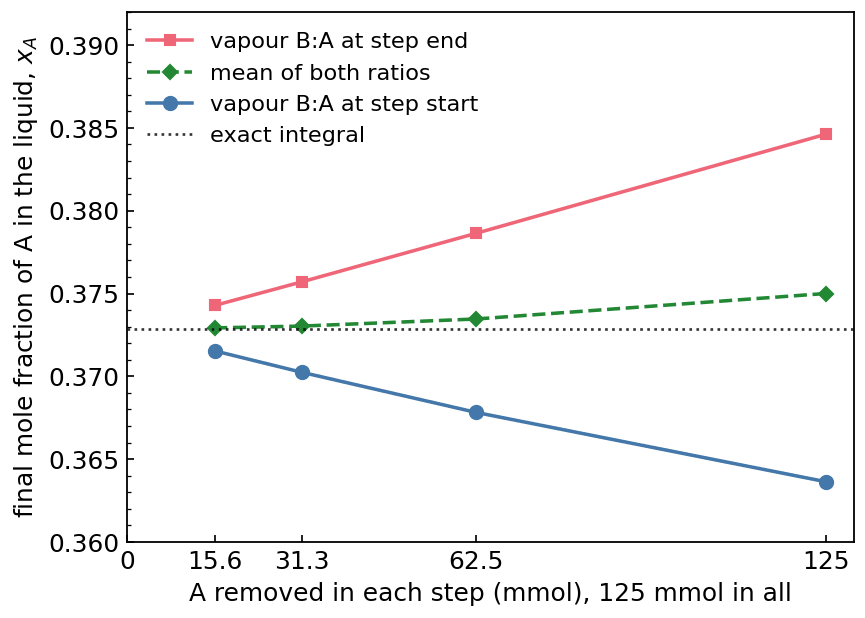

An ideal, well-mixed liquid holds 250 mmol each of A and B, and a carrier gas sweeps the vapour away until half of the A has gone. With $n_A$ and $n_B$ the amounts in the liquid and $\alpha=4$ the ratio of pure vapour pressures (A to B), the departing vapour carries B and A in the ratio

$$\rho=\frac{n_B}{\alpha n_A}.$$

A numerical scheme removes A in equal steps $h$ and takes out $\rho h$ of B with each. Two settings remain: the size of $h$, and where in the step $\rho$ is evaluated.

The second setting decides the side from which the result approaches the dotted line. Because A leaves proportionally faster than B, $\rho$ rises throughout the run. Its starting value removes too little B, its end value too much, so the blue and red curves bracket the exact answer. The end value contains the still unknown $n_B$, but the equation is linear and one division solves it.

Now follow the gap between red and blue from right to left. It is about 0.021 for a single step and 0.011 for two: halving $h$ roughly halves the error, the mark of a first-order method. Repeat the measurement for green, from the dotted line up to the marker, at the same two step sizes. That distance shrinks nearly fourfold. Averaging the two ratios cancels the leading errors, which have opposite signs, and leaves a second-order method.

The gain can be counted in steps. With two steps, green misses by about 0.0006; with eight, blue still misses by about 0.0014. At first order, blue would need about $8\times0.0014/0.0006\approx19$ steps to match.

The red points also have a physical meaning. Evaluating $\rho$ at the step's end puts all the vapour removed in that step in equilibrium with the liquid left behind. The rightmost red point is therefore the exact result for a closed vessel in which half of the A has evaporated. Shrinking $h$ turns that closed vessel, batch by batch, into the swept one.